\section*{Singlet-triplet relaxation from exchange noise}

Two electron spins in a double dot store a qubit in the singlet $S$ and the triplet $T_0$. Noise in the exchange energy $J$ drives transitions between the qubit's energy eigenstates when the dots also have different Zeeman energies. The relaxation rate follows from four steps: find the eigenstates, find the part of the noise that connects them, calculate the two transition rates, and add them.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The magnetic fields in both dots point along $z$. The difference $h$ of the two Zeeman energies is nonzero and static during the relaxation. Here $h$ is an energy, and Planck's constant is written $2\pi\hbar$.
\item The exchange energy is $J+X(t)$, where $J$ is its mean. The noise $X$ is stationary, has zero mean and loses its correlation over a time $\tau_c$. It may be a classical variable or a Hermitian operator of the environment.
\item The noise is weak. The rates that it causes at second order are much smaller than $1/\tau_c$ and than the qubit's angular frequency $\Omega$.
\item At the start of each time step the environment is taken as uncorrelated with the qubit and in its stationary state (the Born--Markov premise).
\end{enumerate}

\subsection*{Step 1: the two-level Hamiltonian}

Let $b_L$ and $b_R$ be the Zeeman energies of the left and right spins. The spin Hamiltonian without noise is
\begin{equation}
H_{\mathrm{spin}}=\frac{J}{4}\,\vec\sigma_L\cdot\vec\sigma_R+\frac{b_L}{2}\sigma_{L,z}+\frac{b_R}{2}\sigma_{R,z}.
\end{equation}
It conserves the total spin component along $z$, so the states $|\uparrow\downarrow\rangle$ and $|\downarrow\uparrow\rangle$ form a closed space. Its basis is
\begin{equation}
|T_0\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{\sqrt2},\qquad
|S\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2}.
\end{equation}
The exchange term gives $T_0$ the energy $J/4$ and $S$ the energy $-3J/4$. The Zeeman terms have the matrix element $\langle T_0|H_{\mathrm{spin}}|S\rangle=(b_L-b_R)/2$. With $h=b_L-b_R$, $\sigma_z=|T_0\rangle\langle T_0|-|S\rangle\langle S|$, and the common energy $-J/4$ removed,
\begin{equation}
H=\frac{J}{2}\sigma_z+\frac{h}{2}\sigma_x .
\label{eq:H}
\end{equation}
Replacing $J$ by $J+X$ adds the noise term $V=X\sigma_z/2$. The common energy $-X/4$ acts equally on both states and causes no transition between them.

\subsection*{Step 2: the part of the noise that flips the qubit}

Define the splitting and the mixing angle by
\begin{equation}
E=\hbar\Omega=\sqrt{J^2+h^2},\qquad \cos\theta=\frac{J}{E},\qquad \sin\theta=\frac{h}{E}.
\end{equation}
The eigenstates of Eq.~(\ref{eq:H}) with energies $+E/2$ and $-E/2$ are
\begin{equation}
|e\rangle=\cos\frac{\theta}{2}|T_0\rangle+\sin\frac{\theta}{2}|S\rangle,\qquad
|g\rangle=-\sin\frac{\theta}{2}|T_0\rangle+\cos\frac{\theta}{2}|S\rangle .
\end{equation}
Direct multiplication gives
\begin{equation}
\langle e|\sigma_z|g\rangle=-2\sin\frac{\theta}{2}\cos\frac{\theta}{2}=-\sin\theta .
\end{equation}
The matrix element that multiplies $X$ in a transition is therefore
\begin{equation}
v=\left\langle e\left|\frac{\sigma_z}{2}\right|g\right\rangle=-\frac{h}{2E},\qquad v^2=\frac{h^2}{4E^2}.
\label{eq:v}
\end{equation}

\subsection*{Step 3: the transition rates}

Start in $|g\rangle$ with the environment in a state $|\chi\rangle$. To first order in $V$, after a time $t$ the environment state attached to $|e\rangle$ is
\begin{equation}
|\chi_e\rangle=-\frac{i v}{\hbar}\int_0^t dt_1\,e^{i\Omega t_1}X(t_1)|\chi\rangle .
\end{equation}
Its squared norm, averaged over the stationary environment, is the transition probability. With $C(s)=\langle X(s)X(0)\rangle$,
\begin{equation}
P_{g\to e}=\frac{v^2}{\hbar^2}\int_0^t dt_1\int_0^t dt_2\,e^{-i\Omega(t_2-t_1)}C(t_2-t_1).
\end{equation}
The integrand depends on $s=t_2-t_1$ alone. A given $s$ occurs over a length $t-|s|$ of the integration square, so
\begin{equation}
P_{g\to e}=\frac{v^2}{\hbar^2}\int_{-t}^{t}ds\,(t-|s|)\,e^{-i\Omega s}C(s).
\end{equation}
Choose $t$ much longer than $\tau_c$ and $1/\Omega$, but short enough for the transition probability to remain small. Premise 3 permits this choice. The correlation has then decayed within the integration range, and the part proportional to $t$ gives the rate. Define the two-sided spectrum
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}ds\,e^{i\omega s}C(s).
\end{equation}
The upward rate is $v^2S(-\Omega)/\hbar^2$. For the downward transition the phase factor has the opposite sign. Hence
\begin{equation}
\Gamma_\uparrow=\frac{v^2}{\hbar^2}S(-\Omega),\qquad
\Gamma_\downarrow=\frac{v^2}{\hbar^2}S(\Omega).
\label{eq:rates}
\end{equation}

\subsection*{Step 4: from two rates to one relaxation time}

In the interaction picture, second-order terms that link populations to coherences carry factors $e^{\pm i\Omega t}$. If such a term has rate $\gamma$, its time integral is of order $\gamma/\Omega$. Premise 3 makes this ratio small, so these terms are dropped. The population $p_e$ then obeys
\begin{equation}
\frac{dp_e}{dt}=\Gamma_\uparrow(1-p_e)-\Gamma_\downarrow p_e
=\Gamma_\uparrow-(\Gamma_\uparrow+\Gamma_\downarrow)p_e .
\end{equation}
The deviation from the stationary population decays exponentially with the rate $1/T_1=\Gamma_\uparrow+\Gamma_\downarrow$. This sum contains the symmetrised spectrum
\begin{equation}
S_J(\omega)=\frac{S(\omega)+S(-\omega)}{2}
=\frac12\int_{-\infty}^{\infty}ds\,e^{i\omega s}\langle X(s)X(0)+X(0)X(s)\rangle .
\end{equation}
Substitution of Eqs.~(\ref{eq:v}) and (\ref{eq:rates}) gives
\begin{equation}
\boxed{\frac{1}{T_1}=\frac{h^2}{J^2+h^2}\,\frac{S_J(\Omega)}{2\hbar^2},\qquad
\Omega=\frac{\sqrt{J^2+h^2}}{\hbar}}
\label{eq:T1}
\end{equation}

The spectral convention fixes the factor 2 in the denominator. For $S_J$ as defined here, the noise variance is $\int_{-\infty}^{\infty}S_J(\omega)\,d\omega/(2\pi)$. A one-sided spectrum $G_J(f)$, whose integral over positive frequencies $f$ in hertz gives the same variance, equals $2S_J(2\pi f)$. In terms of $G_J$ the relaxation rate is
\begin{equation}
\frac{1}{T_1}=\frac{h^2}{J^2+h^2}\,\frac{G_J(\Omega/2\pi)}{4\hbar^2}.
\end{equation}

Equation~(\ref{eq:T1}) separates two design quantities. The first factor measures how strongly the field difference mixes $S$ and $T_0$. The second measures the exchange noise at the qubit frequency. Changing $J$ changes the mixing and also the frequency at which the noise is sampled.

\subsection*{A noise model with a direct check}

Let $X$ switch between $+\Delta$ and $-\Delta$, with the rate $1/(2\tau_c)$ in each direction. Its correlation function is $C(s)=\Delta^2e^{-|s|/\tau_c}$, and its spectrum is
\begin{equation}
S_J(\omega)=\frac{2\Delta^2\tau_c}{1+\omega^2\tau_c^2}.
\label{eq:lor}
\end{equation}

This model can also be solved without perturbation theory. Let $\mathbf M_\pm$ be the Bloch vector averaged over the histories that end with $X=\pm\Delta$, weighted by their probability. Set $\mathbf P=\mathbf M_++\mathbf M_-$, $\mathbf Q=\mathbf M_+-\mathbf M_-$ and $\mathbf w=(h,0,J)/\hbar$. Precession and switching give
\begin{eqnarray}
\frac{d\mathbf P}{dt}&=&\mathbf w\times\mathbf P+\frac{\Delta}{\hbar}\,\hat{\mathbf z}\times\mathbf Q,\\
\frac{d\mathbf Q}{dt}&=&\mathbf w\times\mathbf Q+\frac{\Delta}{\hbar}\,\hat{\mathbf z}\times\mathbf P-\frac{\mathbf Q}{\tau_c}.
\end{eqnarray}
These equations imply $d(|\mathbf P|^2+|\mathbf Q|^2)/dt=-2|\mathbf Q|^2/\tau_c$. A solution that did not decay would need $\mathbf Q=0$ at all times, and hence $\mathbf P$ parallel to $\hat{\mathbf z}$. Precession about $\mathbf w$ turns such a vector away from $\hat{\mathbf z}$ because $h\neq0$. Every solution therefore decays.

Start with $\mathbf P=\mathbf n=\mathbf w/\Omega$ and $\mathbf Q=0$. Write the six equations as $du/dt=Ku/\tau_c$, with $u=(\mathbf P,\mathbf Q)$ and a dimensionless matrix $K$. Integration over all times gives
\begin{equation}
T_{\mathrm{int}}=\int_0^\infty \mathbf n\cdot\mathbf P\,dt
=-\tau_c\,u_0^{\mathsf T}K^{-1}u_0,\qquad u_0=(\mathbf n,0).
\label{eq:int}
\end{equation}
For the exponential decay $\mathbf n\cdot\mathbf P=e^{-t/T_1}$ this integral equals $T_1$, so it tests Eq.~(\ref{eq:T1}) directly.

\subsection*{Numerical illustration: a natural-silicon double dot}

The nuclear field difference is given as $h/(2\pi\hbar)=$ 1 MHz. The other parameters describe a model device and are assumed: mean exchange $J/(2\pi\hbar)=$ 3 MHz, noise amplitude $\Delta/(2\pi\hbar)=$ 0.02 MHz and correlation time $\tau_c=$ 100 ns.

\begin{enumerate}
\item The qubit frequency is $\Omega/(2\pi)=$ 3.16 MHz.
\item The mixing factor is $h^2/(J^2+h^2)=$ 0.100.
\item Equation~(\ref{eq:lor}) gives $S_J(\Omega)/\hbar^2=$ 638 s$^{-1}$.
\item Equation~(\ref{eq:T1}) gives $1/T_1=$ 31.9 s$^{-1}$, so $T_1=$ 31.3 ms.
\end{enumerate}

The weak-noise parameter is $\Delta\tau_c/\hbar=$ 0.0126. The times $\tau_c$ and $1/\Omega=$ 50.3 ns are both much shorter than $T_1$, as the derivation requires. Evaluating Eq.~(\ref{eq:int}) with the same parameters gives $T_{\mathrm{int}}/T_1=$ 0.9999. For this model double dot, exchange noise therefore sets a relaxation time of 31.3 ms.

The relaxation rate $1/T_1$ from Eq.~(\ref{eq:T1}) is plotted against the mean exchange for $h/(2\pi\hbar)=$ 1 MHz, $\Delta/(2\pi\hbar)=$ 0.02 MHz and $\tau_c=$ 100 ns, together with the rate obtained when $S_J$ is held at its value for $J=0$. The two curves nearly coincide for $J\ll h$. Above $J=h$ both fall, and the full rate falls faster because the noise is also sampled at a higher frequency, where it is weaker.

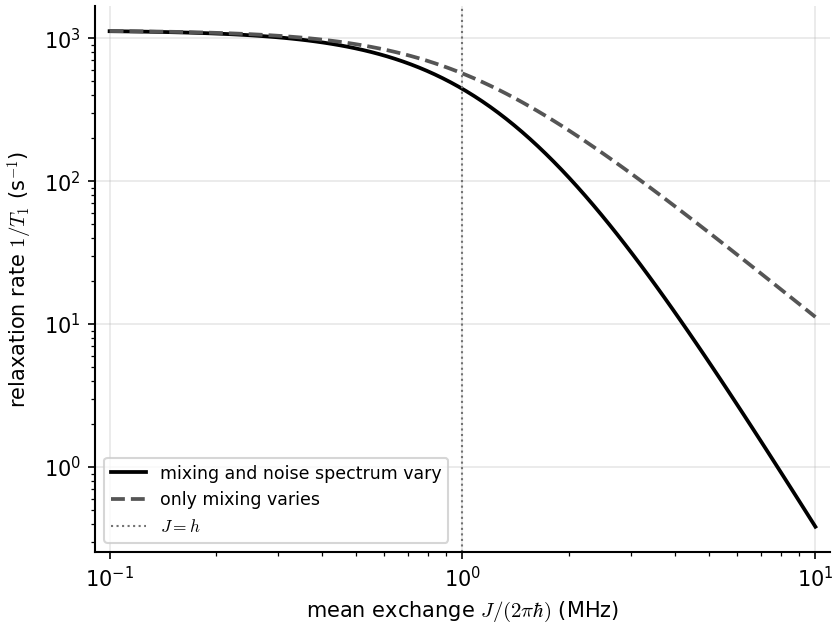

